\section*{Cryoscopic law for a contaminated eutectic solder}

A small amount of a third element C is added to a Sn--Zn solder at its eutectic. This page derives how far C shifts the temperature at which the liquid $L$ coexists with the two solids $\alpha$ and $\beta$. The result is
\begin{equation}\label{law}
\Delta T = T-T_E = -\frac{R T_E^2}{L_E}\Big(x_L-\sum_{i=\alpha,\beta} f_i x_i\Big).
\end{equation}
It is obtained twice: first from a Gibbs energy written in terms of composition, then from a partition sum.

\section*{Conventions}

The pressure is fixed. Label Sn as A and Zn as B. All amounts are moles of atoms.

\begin{itemize}
\item $T_E$ is the temperature of the binary eutectic, and $Y_L$, $Y_\alpha$, $Y_\beta$ are the mole fractions of B in its three phases, with $Y_\alpha<Y_L<Y_\beta$.
\item $x_L$, $x_\alpha$, $x_\beta$ are the mole fractions of C in the three phases when they coexist in the ternary alloy.
\item $f_\alpha$ and $f_\beta$ are the mole fractions of the two solids in the fully frozen binary eutectic.
\item $g_i(y,T)$ is the molar Gibbs energy of binary phase $i$ at B fraction $y$. A prime means $\partial/\partial y$. The molar entropy at the binary eutectic is $s_i=-\partial g_i/\partial T$.
\end{itemize}

Conservation of B during freezing gives the lever rule,
\begin{equation}\label{lever}
f_\alpha=\frac{Y_\beta-Y_L}{Y_\beta-Y_\alpha},\qquad
f_\beta=\frac{Y_L-Y_\alpha}{Y_\beta-Y_\alpha}.
\end{equation}
Hence $f_\alpha+f_\beta=1$ and $f_\alpha Y_\alpha+f_\beta Y_\beta=Y_L$.

The heat $L_E$ is the enthalpy needed to turn $f_\alpha$ mol of $\alpha$ and $f_\beta$ mol of $\beta$ into 1 mol of eutectic liquid at $T_E$. At the binary eutectic the three phases share the chemical potentials $\mu_A$ and $\mu_B$, and each has $g_i=(1-Y_i)\mu_A+Y_i\mu_B$. The lever rule then gives $g_L-\sum f_i g_i=0$. Since $g$ is enthalpy minus $T$ times entropy,
\begin{equation}\label{LE}
L_E=T_E\Big(s_L-\sum_i f_i s_i\Big).
\end{equation}
This heat includes the enthalpy of mixing, because it compares the actual liquid with the actual solids.

\section*{Route 1: a melting reaction in composition variables}

\textbf{Step 1: Gibbs energy with a dilute solute.} Let a phase contain $n_A$, $n_B$ and $m$ moles of A, B and C. Write $n=n_A+n_B$, $y=n_B/n$ and $X=m/n$. For dilute C take
\begin{equation}\label{G}
G=n\,g(y,T)+m\,a(y,T)+RT\,m\Big(\ln\frac{m}{n}-1\Big),
\end{equation}
with a smooth function $a$ that differs from phase to phase. It describes the interaction of an isolated C atom with its surroundings. The logarithm is the dilute mixing term.

Differentiate, using $\partial y/\partial n_A=-y/n$ and $\partial y/\partial n_B=(1-y)/n$:
\begin{align}
\mu_A&=g-y\,g'-X y\,a'-RTX,\label{muA}\\
\mu_B&=g+(1-y)g'+X(1-y)a'-RTX,\label{muB}\\
\mu_C&=a+RT\ln X.\label{muC}
\end{align}

\textbf{Step 2: a combination that removes the composition shift.} After C is added, let the new B fraction of each phase, counted among A and B, be $y_i=Y_i+\delta_i$, where $\delta_i$ may be zero. Form the Gibbs energy of A and B taken in the old ratio,
\begin{equation}\label{M}
M_i=(1-Y_i)\mu_A+Y_i\mu_B
=g_i(y_i,T)-\delta_i\,(g_i'+X_i a_i')-RTX_i .
\end{equation}
Expand about $Y_i$. The term $+\delta_i g_i'$ from the first part cancels the term $-\delta_i g_i'$ from the second. What remains of $\delta_i$ has order $\delta_i^2$ or $\delta_i X_i$. To first order,
\begin{equation}\label{M1}
M_i=g_i(Y_i,T)-RTX_i .
\end{equation}

\textbf{Step 3: the shifts are of first order.} Equality of \eqref{muC} between phases fixes the ratios $X_i/X_L$, so $X_L$ serves as the single small parameter. The quantities $T$ and $y_i$ are smooth functions of it if the linearised equilibrium conditions without solute have no solution other than zero. Test this. Without solute, \eqref{M1} gives
\begin{equation}
(1-Y_i)\,\delta\mu_A+Y_i\,\delta\mu_B=-s_i\,\delta T
\end{equation}
for each phase. Subtract the $f_i$-weighted solid equations from the liquid one. The left side vanishes by the lever rule, so $(L_E/T_E)\,\delta T=0$ and $\delta T=0$. Since $Y_\alpha\neq Y_\beta$, the two solid equations then give $\delta\mu_A=\delta\mu_B=0$. Finally, $\mu_B-\mu_A=g_i'$ gives $g_i''\delta_i=0$, so $\delta_i=0$ when $g_i''>0$. By the implicit function theorem, $\Delta T$ and $\delta_i$ are of order $X_L$, and the terms dropped in Step 2 are of second order.

\textbf{Step 4: the reaction.} Move 1 mol of A and B together from the solids to the liquid, taking the fractions $f_\alpha$ and $f_\beta$ from the two solids in their old ratios. Equilibrium means that $\mu_A$ and $\mu_B$ are the same in all phases. With the lever rule this reads $M_L=\sum f_iM_i$, or
\begin{equation}\label{balance}
g_L(Y_L,T)-\sum_i f_i\,g_i(Y_i,T)=RT\Big(X_L-\sum_i f_iX_i\Big).
\end{equation}
The left side is zero at $T_E$. By \eqref{LE} its slope there is $-L_E/T_E$. Therefore
\begin{equation}
-\frac{L_E}{T_E}\,\Delta T=RT_E\Big(X_L-\sum_i f_iX_i\Big).
\end{equation}
The mole fraction is $x_i=X_i/(1+X_i)$, which equals $X_i$ to first order. Solving for $\Delta T$ gives \eqref{law}.

\section*{Route 2: a partition sum at fixed exchange potentials}

\textbf{Step 1: the ensemble.} Consider phase $i$ with a fixed total number $N$ of atoms, at fixed $T$ and pressure. The numbers $N_B$ and $N_C$ may vary by exchange with A. Let $Z_i(N_B,N_C)$ be the constant-pressure partition function for given numbers. Define molar exchange variables
\begin{equation}
\nu=\mu_B-\mu_A,\qquad z=\exp\frac{\mu_C-\mu_A}{RT},
\end{equation}
and the sum
\begin{equation}\label{Xi}
\Xi_i=\sum_{N_B,N_C}e^{\nu N_B/RT}\,z^{N_C}\,Z_i(N_B,N_C).
\end{equation}
For large $N$, $-RT\ln\Xi_i$ per atom of the phase is the molar Gibbs energy minus the exchange terms for B and C. The Euler relation for the Gibbs energy reduces this to
\begin{equation}\label{muXi}
\mu_A=-\frac{RT}{N}\ln\Xi_i .
\end{equation}

\textbf{Step 2: count the solute atoms.} Dilute C means small $z$. The logarithm of $\Xi_i$ is extensive, so its expansion has the form
\begin{equation}\label{expand}
\ln\Xi_i=\ln\Xi_i^{(0)}+N K_i z+O(z^2),
\end{equation}
where $\Xi_i^{(0)}$ contains no C and $K_i$ depends on $T$ and $\nu$. The mean number of C atoms is $z\,\partial\ln\Xi_i/\partial z$, so $x_i=K_iz$ to first order. Thus the solute adds $Nx_i$ to the logarithm, whatever its interaction with the host. With $\varphi_i=-(RT/N)\ln\Xi_i^{(0)}$,
\begin{equation}\label{phi}
\mu_A=\varphi_i(T,\nu)-RT\,x_i .
\end{equation}

\textbf{Step 3: three linear equations.} For large $N$ the binary sum gives $\varphi_i=\min_y\,[g_i(y,T)-\nu y]$. At the minimum the derivative with respect to $y$ vanishes, hence
\begin{equation}
\frac{\partial\varphi_i}{\partial T}=-s_i,\qquad
\frac{\partial\varphi_i}{\partial\nu}=-Y_i
\end{equation}
at the binary eutectic. Coexisting phases share $T$, $\nu$, $z$ and $\mu_A$. Linearising \eqref{phi} about the binary eutectic gives one equation per phase,
\begin{equation}\label{three}
s_i\,\Delta T+Y_i\,\Delta\nu+\Delta\mu_A=-RT_E\,x_i,\qquad i=L,\alpha,\beta .
\end{equation}
The unknowns are $\Delta T$, $\Delta\nu$ and $\Delta\mu_A$.

\textbf{Step 4: solve by determinants.} For any property $u$ of the phases define
\begin{equation}\label{D}
D[u]=\det\begin{pmatrix}u_L&Y_L&1\\u_\alpha&Y_\alpha&1\\u_\beta&Y_\beta&1\end{pmatrix}.
\end{equation}
Cramer's rule gives $\Delta T=-RT_E\,D[x]/D[s]$. Expanding along the first column,
\begin{equation}\label{Dlever}
D[u]=(Y_\alpha-Y_\beta)\left(u_L-\frac{Y_\beta-Y_L}{Y_\beta-Y_\alpha}u_\alpha-\frac{Y_L-Y_\alpha}{Y_\beta-Y_\alpha}u_\beta\right).
\end{equation}
The coefficients are the phase fractions \eqref{lever}. The common factor cancels in the ratio, so
\begin{equation}
\Delta T=-RT_E\,\frac{x_L-\sum f_ix_i}{s_L-\sum f_is_i}.
\end{equation}
Inserting \eqref{LE} gives \eqref{law}. The determinant $D[s]$ is nonzero because $L_E\neq0$ and $Y_\alpha\neq Y_\beta$, so the implicit function theorem makes the linear solution correct to first order in $z$.

\section*{Consequences}

Define $k_i=x_i/x_L$ in the dilute limit and $\kappa=f_\alpha k_\alpha+f_\beta k_\beta$. The law becomes
\begin{equation}\label{kappa}
\Delta T=-\frac{RT_E^2}{L_E}(1-\kappa)\,x_L .
\end{equation}
The contaminant lowers the three-phase temperature if $\kappa<1$ and raises it if $\kappa>1$.

Let an alloy with total solute fraction $x_0$ start to freeze on the three-phase line, with complete diffusion in every phase and $\kappa>0$. At the start the alloy is all liquid, so $x_L=x_0$. At the end it is all solid, so $\kappa x_L=x_0$. The difference of the two temperatures is the freezing interval,
\begin{equation}\label{interval}
T_{\rm start}-T_{\rm end}=\frac{RT_E^2}{L_E}\,\frac{(1-\kappa)^2}{\kappa}\,x_0 .
\end{equation}
To first order, it is positive for both signs of $1-\kappa$ and zero at $\kappa=1$.

The plot below shows the first-order temperatures at the start and end of freezing against $\kappa$, measured from $T_E$ in units of $RT_E^2x_0/L_E$ at fixed $x_0$. Both lie below $T_E$ for $\kappa<1$ and above it for $\kappa>1$, and the curves touch at $\kappa=1$ without crossing. The gap between them is the freezing interval, which widens steeply towards small $\kappa$ because the end temperature falls much faster than the start.

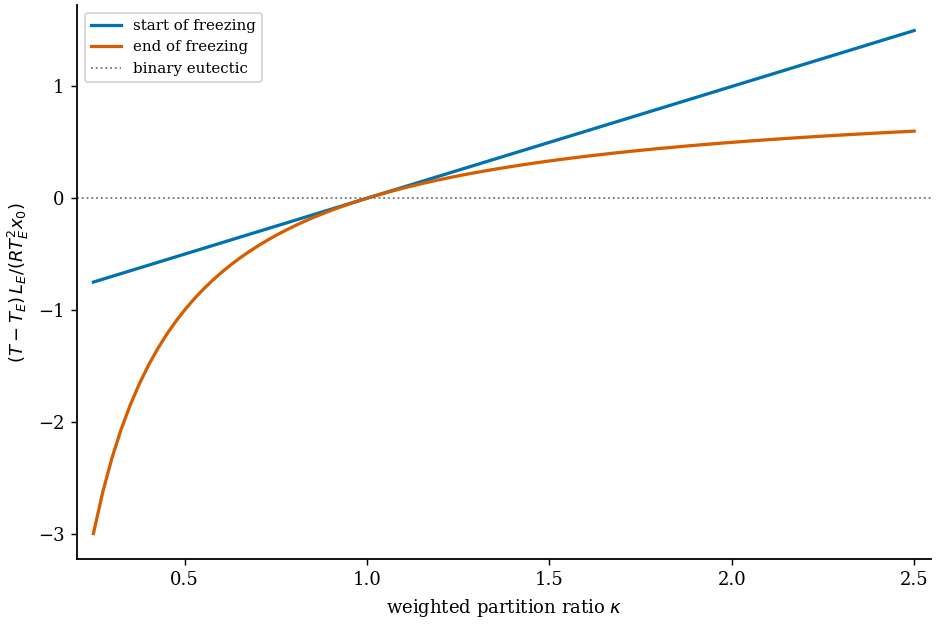

\section*{Worked example: a solvable model solder}

The model has components A and B whose parameters are all assumed; they are not data for Sn--Zn. The melting temperatures are 500 K for A and 700 K for B, and the heats of fusion are 7 kJ/mol and 8 kJ/mol, independent of temperature. The liquid is an ideal solution. Solid $\alpha$ is an ideal solution of C in A, and solid $\beta$ an ideal solution of C in B. The partition ratios are constants, assumed to be $k_\alpha={}$0.1 and $k_\beta={}$0.3.

Here $Y_\alpha=0$ and $Y_\beta=1$, so $M_\alpha=\mu_A$ and $M_\beta=\mu_B$. The balance of Route 1 needs no other potential in the solids. Equality of $\mu_A$ between $L$ and $\alpha$, and of $\mu_B$ between $L$ and $\beta$, fixes the liquid's mole fractions of A and B. Their sum with $x_L$ must be 1:
\begin{equation}\label{model}
\begin{aligned}
&(1-k_\alpha x_L)\exp\Big[-\frac{L_A}{R}\Big(\frac1T-\frac1{T_A}\Big)\Big]\\
&\quad+(1-k_\beta x_L)\exp\Big[-\frac{L_B}{R}\Big(\frac1T-\frac1{T_B}\Big)\Big]+x_L=1 .
\end{aligned}
\end{equation}

At $x_L=0$ the root is $T_E={}$397.7 K, and the second exponential gives $Y_L=f_\beta={}$0.352. Ideal mixing has no enthalpy, so $L_E=f_\alpha L_A+f_\beta L_B={}$7.35 kJ/mol. The weighted partition ratio is $\kappa={}$0.170.

For a liquid with $x_L={}$0.01, \eqref{kappa} gives a lowering of 1.484 K. Solving \eqref{model} without expansion gives 1.487 K.

For a total content $x_0={}$0.002, the law puts the start of freezing 0.297 K below $T_E$ and its end 1.74 K below $T_E$. The freezing interval is 1.45 K.

\section*{What each route assumes}

\textbf{Both routes} assume fixed pressure, equilibrium between the same three phases before and after the addition, no further phase, and no interface contribution to the Gibbs energy. They require $L_E\neq0$ and $Y_\alpha\neq Y_\beta$, and keep terms of first order in the solute content.

\textbf{Route 1} postulates the dilute Gibbs energy \eqref{G} in every phase, including its logarithmic term. It requires smooth functions $g_i$ and $a_i$. For phases that dissolve both A and B it also requires $g_i''>0$ at the eutectic compositions. It needs no microscopic model.

\textbf{Route 2} postulates no Gibbs energy for the solute. It assumes that each phase has its own partition sum, restricted to the states of that phase, and that $N$ is large. It also assumes that $\ln\Xi_i$ can be expanded in integer powers of $z$ with extensive coefficients. The linear term then describes independent C atoms and supplies the contribution $RTx_i$ that Route 1 obtains from the logarithm. Differentiability of $\varphi_i$ replaces the explicit treatment of the composition shifts $\delta_i$.